# Find the arrow's area

Squeezing layered MoS₂ increases $t$, the summed hopping between facing sulfur $p_z$ orbitals. In this simple orbital model with round input values, that closes the gap between the valence edge at Γ and the conduction edge at Q. The double arrow in panel (a) marks this gap at zero pressure, $P=0$.

One of these areas in panel (b) equals the arrow's length. Which one?

- **A:** the shaded area left of the dotted line
- **B:** the shaded area right of the dotted line
- **C:** the area inside the dashed rectangle

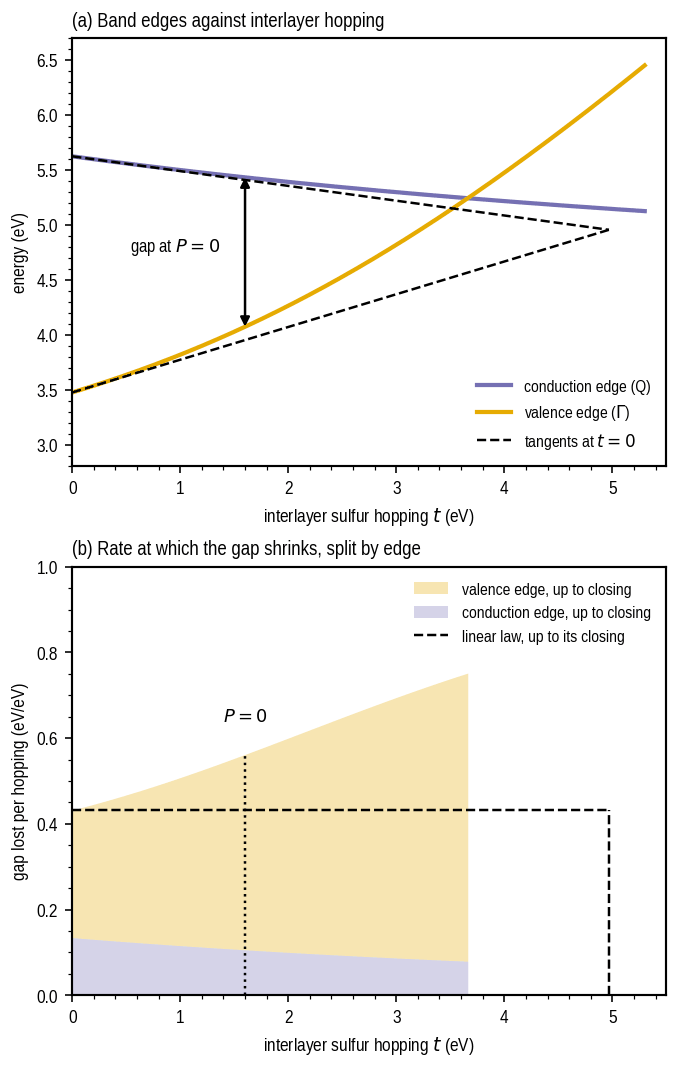

## Line of reasoning

The height in (b) is gap lost per unit of hopping, so an area is an energy: the gap lost over that stretch of $t$. Area A was lost before the dotted line was reached. The arrow is what remains to be lost before closing, so the answer is **B**.

Check it by treating B as a trapezium:

$$(3.66-1.60)\times\frac{0.56+0.75}{2}\approx1.35\ \text{eV}.$$

The arrow runs from about 4.07 to 5.43 eV, a length of 1.36 eV.

C is the whole gap at $t=0$, about 2.15 eV. So is A + B: the straight-line law and the full curves start with the same gap and both use it up. The shaded shape stands taller than the rectangle, so it must end sooner.

## Why the top edge climbs

The thickness of the yellow band is the sulfur share of the valence state, because hopping acts only on that state's sulfur part. The share grows from about 0.30 at $t=0$ to 0.67 at closing. Hopping raises the effective sulfur level, which draws more sulfur into the state, and this makes the state respond more strongly to further hopping. The conduction state does the opposite, so the blue band thins, but by much less.

The figure shows how much hopping closes the gap, not whether pressure can supply it in a real crystal.